# Kubo–Greenwood mobility of a subband with a power-law relaxation time

**Conventions.** The electron charge is $-e$, with $e>0$. Electrons move freely in the $xy$ plane and are confined along $z$. A subband has the dispersion $E=\hbar^2k^2/2m$, with isotropic in-plane mass $m$, spin degeneracy 2 and valley degeneracy $g_v$. The energy $E$ and the Fermi level $E_F$ are measured from the subband bottom. With $u=E/k_BT$ and $\eta=E_F/k_BT$, the equilibrium occupation and the normalised Fermi–Dirac integral are

$$f_0=\frac{1}{1+e^{u-\eta}},\qquad F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty u^jf_0\,du\quad(j>-1).$$

## Problem 1. Sheet density

Find the density of states $D$ per unit area and the sheet density $n(\eta)$.

**Solution.** The number of states per unit area below $E$ is $2g_v\,\pi k^2/(2\pi)^2=g_vmE/\pi\hbar^2$. Its derivative is constant:

$$D=\frac{g_vm}{\pi\hbar^2}.$$

An antiderivative of $f_0$ with respect to $u$ is $-\ln(1+e^{\eta-u})$. Hence

$$n=D\int_0^\infty f_0\,dE=Dk_BT\,F_0(\eta),\qquad F_0(\eta)=\ln(1+e^\eta).\tag{1}$$

## Problem 2. The Kubo–Greenwood formula

A uniform, steady electric field $\mathcal E$ acts along $x$, with no magnetic field. Take the Boltzmann equation with the collision term $-(f-f_0)/\tau(E)$. Find the mobility $\mu=\sigma/en$, where $\sigma$ is the sheet conductivity to first order in $\mathcal E$.

**Solution.** The force is $-e\mathcal E$, so

$$-\frac{e\mathcal E}{\hbar}\frac{\partial f}{\partial k_x}=-\frac{f-f_0}{\tau}.$$

To first order, replace $f$ by $f_0$ on the left. With $v_x=\hbar k_x/m$,

$$\delta f=f-f_0=e\mathcal E\,\tau\,v_x\frac{\partial f_0}{\partial E}.$$

The even function $f_0$ carries no current, which leaves

$$j_x=-2g_ve\int\frac{d^2k}{(2\pi)^2}\,v_x\,\delta f=\sigma\mathcal E.$$

On a circle of constant energy $v_x^2$ averages to $v^2/2=E/m$. Therefore

$$\sigma=\frac{e^2D}{m}\int_0^\infty E\,\tau(E)\left(-\frac{\partial f_0}{\partial E}\right)dE.\tag{2}$$

Division by $en$ gives the Kubo–Greenwood mobility of the subband:

$$\mu=\frac em\,\frac{\int_0^\infty E\,\tau(E)\,(-\partial f_0/\partial E)\,dE}{\int_0^\infty f_0\,dE}.\tag{3}$$

Integration by parts turns the denominator into $\int_0^\infty E\,(-\partial f_0/\partial E)\,dE$. Thus $\mu=e\langle\tau\rangle/m$, where the average has the weight $E\,(-\partial f_0/\partial E)$.

## Problem 3. Power-law relaxation time

Evaluate (3) for $\tau=\tau_0(E/k_BT)^r$ with $r>-1$.

**Solution.** In the variable $u$, one factor $k_BT$ cancels between numerator and denominator:

$$\mu=\frac{e\tau_0}{mF_0(\eta)}\int_0^\infty u^{r+1}\left(-\frac{\partial f_0}{\partial u}\right)du.$$

Integrate by parts:

$$\int_0^\infty u^{r+1}\left(-\frac{\partial f_0}{\partial u}\right)du=\Big[-u^{r+1}f_0\Big]_0^\infty+(r+1)\int_0^\infty u^rf_0\,du.$$

The bracket vanishes at infinity because $f_0$ decays exponentially, and at zero because $r>-1$. The last term is $(r+1)\Gamma(r+1)F_r=\Gamma(r+2)F_r$. The result is

$$\boxed{\mu=\frac{e\tau_0}{m}\,\Gamma(r+2)\,\frac{F_r(\eta)}{\ln(1+e^\eta)}}\tag{4}$$

Its premises are one isotropic parabolic subband, Boltzmann transport linear in the field, and a relaxation time that follows the power law with $r>-1$ at all $E>0$.

## Problem 4. Limits

Find the behaviour of (4) for (a) $\eta\to-\infty$, (b) $\eta\to+\infty$ and (c) $r=0$.

**Solution.** (a) For $\eta<0$, expand $f_0$ as a geometric series in $e^{\eta-u}$ and integrate term by term:

$$F_j(\eta)=\sum_{p=1}^\infty\frac{(-1)^{p-1}e^{p\eta}}{p^{\,j+1}}.$$

Dividing the series for $j=r$ by that for $j=0$ gives

$$\mu=\frac{e\tau_0}{m}\,\Gamma(r+2)\left[1+\left(\frac12-\frac1{2^{r+1}}\right)e^\eta+O(e^{2\eta})\right].$$

The nondegenerate limit is independent of density at fixed $\tau_0$. The first correction raises $\mu$ for $r>0$ and lowers it for $r<0$.

(b) As a function of $u/\eta$, $f_0$ tends to a unit step that ends at $u/\eta=1$. Then $F_r\sim\eta^{r+1}/\Gamma(r+2)$ and $F_0\sim\eta$, so

$$\mu\sim\frac{e\tau_0}{m}\,\eta^r=\frac{e\,\tau(E_F)}{m}.$$

(c) For $r=0$ the Fermi–Dirac integrals cancel and $\Gamma(2)=1$. Hence $\mu=e\tau_0/m$ at every $\eta$.

The mobility stays on a plateau while the Fermi level lies well below the subband bottom, then rises for $r>0$ and falls for $r<0$ as the electrons become degenerate. The curves show $\mu m/e\tau_0$ from (4) against $\eta$ at fixed $\tau_0$, for $r=-1/2$, $0$, $1/2$ and $1$, on a logarithmic scale. Each passes from the value $\Gamma(r+2)$ of limit (a) towards the power law $\eta^r$ of limit (b), and only the one for $r=0$ is flat throughout.

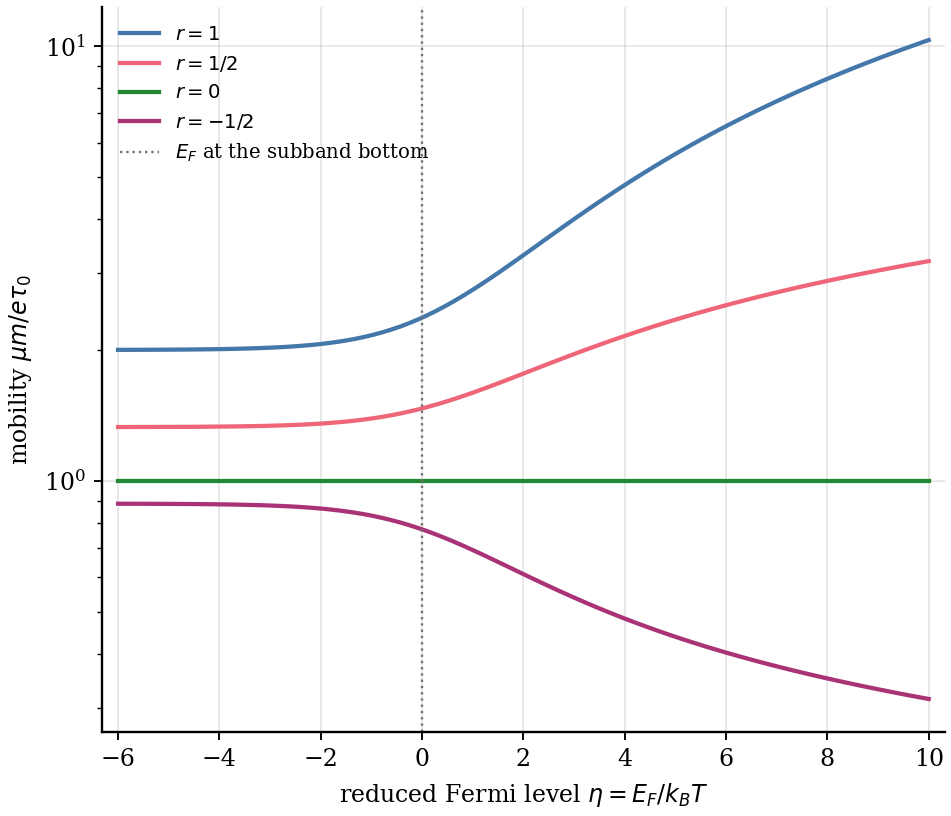

The table lists $\mu m/e\tau_0$ from (4), with form (b) in the last column.

| $r$ | $\eta\to-\infty$ | $\eta=0$ | $\eta=10$ | $\eta^r$ at $\eta=10$ |
|---|---|---|---|---|
| $-1/2$ | 0.886 | 0.773 | 0.315 | 0.316 |
| $0$ | 1 | 1 | 1 | 1 |
| $1/2$ | 1.33 | 1.47 | 3.20 | 3.16 |
| $1$ | 2 | 2.37 | 10.3 | 10 |

## Problem 5. Acoustic phonons give $r=0$

A sheet is a flat well of width $W$ with hard walls and envelopes $\psi_i=\sqrt{2/W}\,\sin(i\pi z/W)$. Keep the subband $i=1$. Its electrons couple to the bulk longitudinal phonons of an isotropic medium with mass density $\rho$, dispersion $\omega=sQ$ and modulus $c_L=\rho s^2$. The perturbation is an unscreened deformation potential $\Xi$ times the dilatation.

Take the scattering as elastic, with spin and valley conserved. Take equipartition, replacing both the phonon number $N_Q$ and $N_Q+1$ by $k_BT/\hbar\omega$. Find $\tau(E)$ and $\mu$.

**Solution.** In a volume $V=AL$, with sheet area $A$, a mode $\mathbf Q=(\mathbf q,q_z)$ has the displacement amplitude $\sqrt{\hbar/2\rho V\omega}$. Its dilatation is $Q$ times this amplitude. In-plane momentum conservation fixes $\mathbf q$ for a transition $\mathbf k\to\mathbf k'$. Absorption and emission each have

$$|M|^2=\Xi^2\,\frac{\hbar Q^2}{2\rho V\omega}\,\frac{k_BT}{\hbar\omega}\,|G|^2=\frac{\Xi^2k_BT}{2c_LV}\,|G|^2,\qquad G(q_z)=\int_0^W\psi_1^2\,e^{iq_zz}\,dz.$$

Parseval's theorem does the sum over $q_z$:

$$\frac1L\sum_{q_z}|G|^2=\int_{-\infty}^{\infty}\frac{dq_z}{2\pi}\,|G|^2=\int_0^W\psi_1^4\,dz\equiv I_{11}=\frac{3}{2W}.$$

The golden rule, with both processes added, gives

$$S_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{\Xi^2k_BT\,I_{11}}{c_LA}\,\delta(E-E').$$

This rate is symmetric in $\mathbf k$ and $\mathbf k'$, so the Pauli factors cancel and the collision term is $\sum_{\mathbf k'}S_{\mathbf k\mathbf k'}(\delta f_{\mathbf k'}-\delta f_{\mathbf k})$. The sum over $\delta f_{\mathbf k'}$ vanishes, because $S$ is independent of direction and $\delta f$ is odd in $\mathbf k'$. What remains has the form used in Problem 2, with $1/\tau=\sum_{\mathbf k'}S_{\mathbf k\mathbf k'}$.

The final states of one spin and one valley have the density $Am/2\pi\hbar^2$. Thus

$$\frac1\tau=\frac{m\,\Xi^2k_BT\,I_{11}}{\hbar^3c_L}=\frac{3m\,\Xi^2k_BT}{2\hbar^3c_LW}\equiv\frac1{\tau_0}.\tag{5}$$

The rate is independent of energy, so $r=0$. Equation (4) becomes

$$\mu_1=\frac{e\tau_0}{m}=\frac{2e\hbar^3c_LW}{3m^2\,\Xi^2k_BT}.\tag{6}$$

At fixed $m$, $\Xi$ and $c_L$, the one-subband mobility is proportional to $W/T$.

## Problem 6. A second subband

Add the subband $i=2$, with the same $m$ and $g_v$, at an energy $\Delta=d\,k_BT$ above the first. Find the mobility $\mu_{1+2}$ of all electrons in the nondegenerate limit $f_0=e^{\eta-u}$.

**Solution.** For a transition $i\to j$, replace $\psi_1^2$ in $G$ by $\psi_i\psi_j$. The form factor becomes $I_{ij}=\int_0^W\psi_i^2\psi_j^2\,dz$, with

$$I_{11}=I_{22}=\frac{3}{2W},\qquad I_{12}=I_{21}=\frac1W.$$

Each rate is still independent of direction, so the rates add. Below $\Delta$ the relaxation time is $\tau_0$. Above $\Delta$ it is $\tau_0I_{11}/(I_{11}+I_{12})=3\tau_0/5$ in both subbands.

Apply (2) to each subband with its own kinetic energy, and add:

$$\sigma=\frac{e^2\tau_0}{m}\,Dk_BTe^\eta\left[\int_0^due^{-u}du+\frac35\int_d^\infty ue^{-u}du+\frac35\int_d^\infty(u-d)e^{-u}du\right].$$

The bracket equals $1+e^{-d}-\tfrac25(2+d)e^{-d}$. The total density is $Dk_BTe^\eta(1+e^{-d})$. Therefore

$$\frac{\mu_{1+2}}{\mu_1}=1-\frac25\,\frac{2+d}{e^d+1}.\tag{7}$$

## Problem 7. Silicon sheet in weak inversion

An undoped silicon sheet of thickness 3 nm lies between two symmetric gates at 300 K. It holds 1.0 × 10¹⁰ electrons per cm². Weak inversion here means a nondegenerate channel, $e^\eta\ll1$.

Model the sheet as in Problem 5, with acoustic phonons as the sole scattering mechanism. The assumed parameters of the model are:

- one set of $g_v$ = 2 equivalent valleys;
- an in-plane mass $m$ = 0.2 $m_e$ and a confinement mass $m_z$ = 0.9 $m_e$, where $m_e$ is the free-electron mass;
- a deformation potential $\Xi$ = 12 eV.

The compiled values for silicon are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018), and the static dielectric constant $\kappa$ = 11.7 (Ioffe Institute). Define $c_L$ as the directional average of the modulus for longitudinal strain.

(a) Find $\eta$ for one subband. (b) Compare the electrons' own potential energy with the confinement energy. (c) Find $\tau_0$, the mobility and the sheet conductivity. (d) Find the change caused by the second subband.

**Solution.** (a) The density scale is $Dk_BT$ = 4.32 × 10¹² cm⁻². Inverting (1),

$$\eta=\ln\!\left(e^{n/Dk_BT}-1\right).$$

This gives $\eta$ = −6.07 and $e^\eta$ = 0.00232, so the channel is in weak inversion.

(b) The well levels are $i^2E_1$, with $E_1=\pi^2\hbar^2/2m_zW^2$ = 46.4 meV. By symmetry the normal field vanishes at the centre of the sheet. By Gauss's law its magnitude inside is at most $en/2\kappa\varepsilon_0$. Over the half-width $W/2$ the potential energy therefore varies by at most $e^2nW/4\kappa\varepsilon_0$ = 0.116 meV. This is less than 1% of $E_1$, consistent with the flat well.

(c) For longitudinal strain along a unit vector $\mathbf l$, a cubic crystal has the modulus

$$C_{11}-2(C_{11}-C_{12}-2C_{44})\,(l_x^2l_y^2+l_y^2l_z^2+l_z^2l_x^2).$$

The last factor averages to $1/5$ over the sphere. Hence $c_L=(3C_{11}+2C_{12}+4C_{44})/5$ = 189 GPa.

Equation (5) gives $\tau_0$ = 1.59 × 10⁻¹³ s. Equation (4) with $r=0$, which is (6), gives the model's mobility:

$\mu_1$ = **1390 cm²/(V s)**.

The sheet conductivity is $\sigma=en\mu_1$ = 2.23 × 10⁻⁶ S. By Problem 4(c), $\mu_1$ is independent of $\eta$, so in this one-subband model the gates change $\sigma$ in proportion to $n$.

(d) The spacing is $\Delta=3E_1$ = 139 meV, so $d$ = 5.39. By (7), the second subband lowers the model's weak-inversion mobility by 1.3%, to $\mu_{1+2}$ = 1380 cm²/(V s).